# Reading the energy scales of a hard-wall slab

These are exactly filled slabs of noninteracting electrons. Electrostatic, exchange and correlation energies are absent, so the surface energy is not that of a metal. A uniform background of thickness $D$ fixes the electron number, and each wall stands $d=2.455$ bohr outside it. In (a), 1 is the bulk energy, 2 the work of pushing the walls in to the background edges, 3 the surface excess, and 4 the leading-order amplitude of its shell oscillation. In (b), the walls stand at $0.99d$ (A), $d$ (B) and $1.01d$ (C); $\sigma$ is the thick-slab limit of 3.

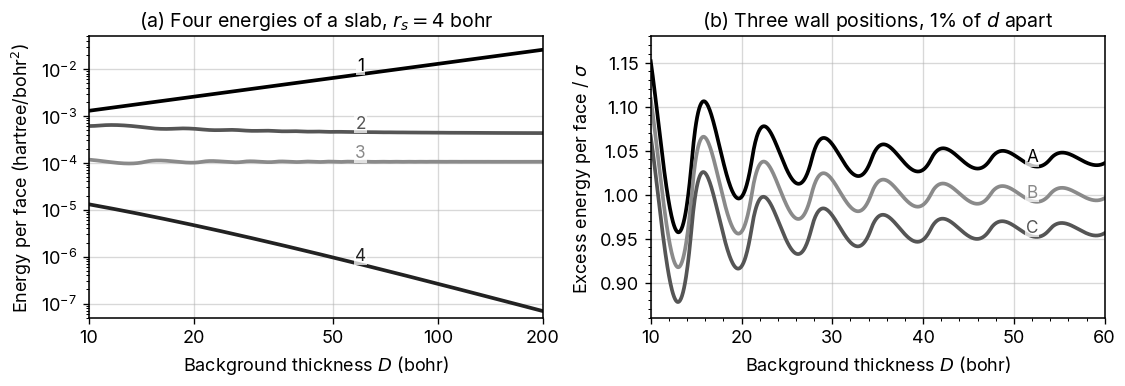

**1. Turn gaps into ratios.** Read the ratio of 2 to 3 at the right edge of (a). The work is nearly linear in a small displacement, so one percent of that ratio is the spacing between neighbouring curves in (b).

**2. Compare spacing with swing.** In (b), follow B's extrema about 1. Near $D=20$ bohr their height matches the spacing. In thicker slabs, misplacing the walls by 0.025 bohr outweighs the shell effect.

**3. Set a tolerance.** For 1% of $\sigma$, find where 4 runs two decades below 3: $D\approx50$ bohr. Beyond it shells are negligible, but the wall position still has to be right to about $0.0025\,d$ per 1% of $\sigma$.